# Range of the 4s stand-in for B⁴⁺

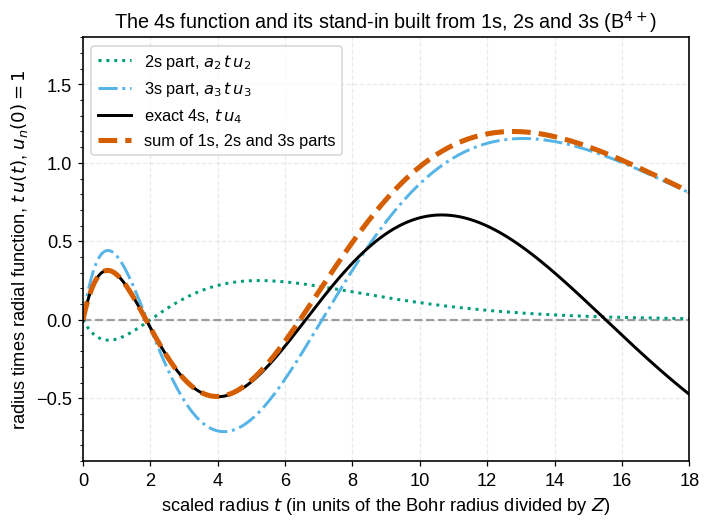

Hi,

You can replace 4s by the three-term sum out to $r = 0.8\,a_0$ (0.42 Å):

$$u_4 \approx 0.009\,u_1 - 0.4043\,u_2 + 1.395\,u_3$$

Here $u_n$ is the nonrelativistic $ns$ radial function for a point nucleus, scaled to 1 at the origin. The weights come from matching overlaps close to the nucleus.

The limit is the bottom of the trough that the black and dashed orange curves share. Read $t$ there and divide by $Z=5$ to get $r$ in Bohr radii. Up to that point the curves differ by less than 0.002 on the vertical axis.

Farther out, find the black curve's last zero and go straight up to the dashed curve. That whole height is error. New weights could bring the dashed curve to zero there only by giving up one of its two inner crossings: by Sturm's theorem, a sum of 1s, 2s and 3s has at most two radial nodes, and 4s has three.

So use the sum for operators that act well inside $0.8\,a_0$. Keep the exact 4s for anything long-ranged: with the sum, even the expectation value of $1/r$ is off by about 25%.

Best,
Leilani